Appendix A. Apparent diffusivity and steady permeability of an adsorbing pore: a two-state model

A.1 Premises and general statement

A porous dielectric film lies between an impermeable substrate and an impermeable cap, so that a vapour (water, or a solvent such as toluene) enters from its edge. The pores are taken as identical straight cylinders of radius r and length L ≫ r along the lateral coordinate x, at uniform temperature T. Molecules of mass m are treated as points that leave the wall diffusely and do not collide with one another. Gas transport then has the Knudsen diffusivity

D_K = (2/3) r v,  v = √(8k_B T/(πm)).  (A1)

Let c be the number of gas molecules per pore volume and s the number of adsorbed molecules per wall area. Adsorption is linear, with s = hc at equilibrium, where h is a length. Adsorbed molecules diffuse along the wall with a constant coefficient D_s, and we take 0 < D_s < D_K. The wall area per pore volume is 2/r, so the adsorbed number per pore volume is σ = 2s/r. At equilibrium σ = Kc, with K = 2h/r.

If an adsorbed molecule desorbs at the rate κ, this equilibrium requires a gas molecule to adsorb at the rate Kκ. The balance equations are

∂c/∂t = D_K ∂²c/∂x² − κ(Kc − σ),
∂σ/∂t = D_s ∂²σ/∂x² + κ(Kc − σ).  (A2)

The loading N = c + σ obeys ∂N/∂t = −∂J/∂x, where J = −D_K ∂c/∂x − D_s ∂σ/∂x is the flux per pore area. Fast adsorption means κ → ∞ at fixed K, which enforces σ = Kc. Then N = (1 + K)c and J = −P ∂c/∂x, and

∂c/∂t = D_app ∂²c/∂x²,
P = D_K + K D_s,  D_app = P/(1 + K).  (A3)

This is the general statement. The permeability P is the flux per pore area and per unit gradient of gas concentration. The apparent diffusivity D_app is P divided by the storage factor 1 + K.

A.2 One cell with two states

The pore is empty at t = 0. From then on, gas and wall at each end are held in equilibrium with a reservoir: (c, σ) = (c₀, Kc₀) at x = 0 and (0, 0) at x = L.

The smallest model that contains both storage and through-flow replaces the interior by one cell of length a = L/2, centred at the distance a from each end. The cell has a gas state c and a wall state σ. With gradients replaced by differences, the entering and leaving fluxes are

J_in = [D_K(c₀ − c) + D_s(Kc₀ − σ)]/a,
J_out = (D_K c + D_s σ)/a.  (A4)

Define q² = 2/a², α = q²D_K and β = q²D_s. The two states then evolve according to

dc/dt = αc₀/2 − (α + Kκ)c + κσ,
dσ/dt = βKc₀/2 + Kκc − (β + κ)σ.  (A5)

A.3 Steady flow and time lag

The stationary solution of (A5) is c = c₀/2, σ = Kc₀/2. The final loading and the steady flux are therefore

N_∞ = (1 + K)c₀/2,  J_∞ = Pc₀/L.  (A6)

The exchange terms cancel in this state, and gas and wall act as parallel conductors.

At all times t > 0, (A4) and (A5) give J_in + J_out = Pc₀/a and J_in − J_out = a dN/dt. Subtracting and integrating yields the number of molecules transmitted per pore area,

Q(t) = J_∞ t − aN(t)/2.

As N approaches N_∞, Q approaches the straight line J_∞(t − t_lag), with

t_lag = aN_∞/(2J_∞) = a²(1 + K)/(2P) = L²/(8D_app).  (A7)

The slope of this line measures P and its time intercept measures D_app. Both results hold for every κ > 0.

A.4 The transient in closed form

Deviations from the stationary state decay as exp(−λt), where λ is a root of the characteristic polynomial of (A5),

p(λ) = (λ − α)(λ − β) − (1 + K)κ(λ − λ₀),
λ₀ = (α + Kβ)/(1 + K) = q²D_app.  (A8)

The two roots are

λ± = ½{α + β + (1 + K)κ ± √([α − β + (K − 1)κ]² + 4Kκ²)}.  (A9)

Since p(β) > 0 and p(λ₀) < 0, they are ordered as 0 < β < λ₋ < λ₀ < λ₊, and the stationary state is indeed reached. The empty cell starts with N = 0 and dN/dt = Pc₀/a² = λ₀N_∞. These two conditions fix the amplitudes:

N(t)/N_∞ = 1 − (1 − A) exp(−λ₋t) − A exp(−λ₊t),
A = (λ₀ − λ₋)/(λ₊ − λ₋).  (A10)

To bound the distance of λ₋ from λ₀, write p(λ₋) = 0 as

λ₀ − λ₋ = (α − λ₋)(λ₋ − β)/[(1 + K)κ].

The first factor in the numerator is less than α − β. The second is less than λ₀ − β = (α − β)/(1 + K). Hence

0 < 1 − λ₋/λ₀ < κ*/κ,  κ* = q²(D_K − D_s)²/[(1 + K)P].  (A11)

For κ → ∞ we obtain λ₋ → λ₀, λ₊ → ∞ and A → 0. The cell then fills as 1 − exp(−q²D_app t), at a rate set by D_app, while its steady flux is set by P.

A.5 Comparison with the continuous pore

With the same end conditions, (A2) has the stationary solution c = c₀(1 − x/L), σ = Kc. Its flux is Pc₀/L, the same as in (A6).

Deviations from this profile vanish at both ends and can be expanded in sin(nπx/L), with n = 1, 2, … The gas and wall amplitudes of each mode obey the homogeneous part of (A5), with q = nπ/L. Equations (A8), (A9) and (A11) thus apply to every mode. In the fast limit each mode decays at the rate q²D_app, which is the content of (A3).

For the time lag, multiply ∂N/∂t = −∂J/∂x by x and integrate over the pore. The end values give ∫J dx = Pc₀, so that d/dt ∫xN dx = Pc₀ − LJ(L). The integral ∫xN dx rises from zero to (1 + K)c₀L²/6. Integration over time therefore gives

t_lag = L²/(6D_app),  (A12)

again for every κ > 0. The cell has 3/4 of the continuum time lag. Its fast-limit decay rate, 8D_app/L², is 8/π² of the lowest continuum rate. These factors come from the coarse grid and contain none of K, D_K and D_s.

A.6 Toluene under a cap

Take toluene (m = 92.14 amu) at T = 300 K, with K = 1000, in a capped strip of width L = 100 µm. The pore radius r = 1 nm and the surface diffusivity D_s = 10⁻¹⁰ m²/s are assumed parameters, so the results describe the model film. They give h = 500 nm, v = 263 m/s and

D_K = 1.75 × 10⁻⁷ m²/s,
P = 2.75 × 10⁻⁷ m²/s,
D_app = 2.75 × 10⁻¹⁰ m²/s.

In the steady state the wall holds 99.9 percent of the molecules and carries 36.4 percent of the flux. The time lag is 4.55 s for the cell and 6.07 s for the continuous pore.

The cell rates are α = 140 s⁻¹, β = 0.0800 s⁻¹, λ₀ = 0.220 s⁻¹ and κ* = 0.0889 s⁻¹. For four assumed desorption rates, (A9) to (A11) give:

κ (s⁻¹)    λ₋ (s⁻¹)    1 − λ₋/λ₀    bound κ*/κ    A
0.01    0.08933    0.594    8.89    8.70 × 10⁻⁴
0.1    0.1383    0.371    0.889    3.40 × 10⁻⁴
1    0.2027    0.0780    0.0889    1.50 × 10⁻⁵
100    0.2196    8.87 × 10⁻⁴    8.89 × 10⁻⁴    1.95 × 10⁻⁹

In all four rows the weight A of the fast term is below 1/K. By (A11), λ₋ lies within 1 percent of λ₀ once κ exceeds 8.89 s⁻¹.

The plot below shows the relative deviation 1 − λ₋/λ₀ and its bound κ*/κ against the desorption rate, with K = 1000 and the cell rates α and β held at the values above. For κ ≪ κ* the slow rate λ₋ approaches β, which is set by surface diffusion alone, and the deviation levels off at 1 − β/λ₀ = 0.636. For κ ≫ κ* the deviation merges with the bound and falls as 1/κ, so that the cell fills at the rate set by D_app.

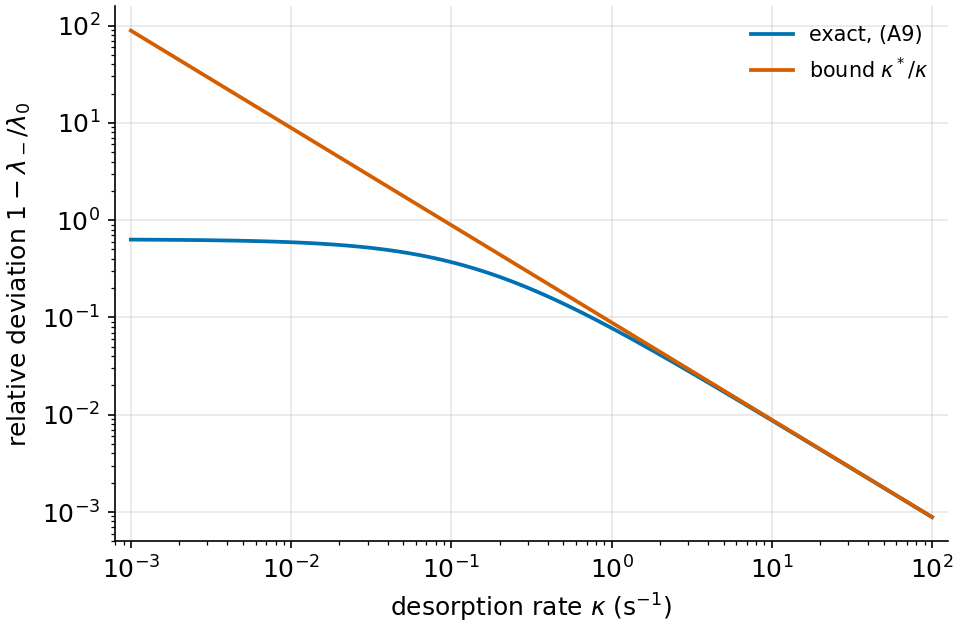

For lateral spreading into an empty semi-infinite film with fast adsorption, (A3) has the solution

c = c₀ erfc[x/(2√(D_app t))].

The loading falls to half its edge value at x = 2z√(D_app t), where erfc z = 1/2, or z = 0.477. After 60 s this point lies 122 µm from the edge.

Compared with a non-adsorbing pore of the same radius (K = 0), the front has advanced less far by the factor √(D_K/D_app) = 25.2, whereas the steady flux through the strip is larger by the factor P/D_K = 1.57. A diffusivity read from the moving front must be multiplied by 1 + K = 1001 to give the steady permeability per pore area.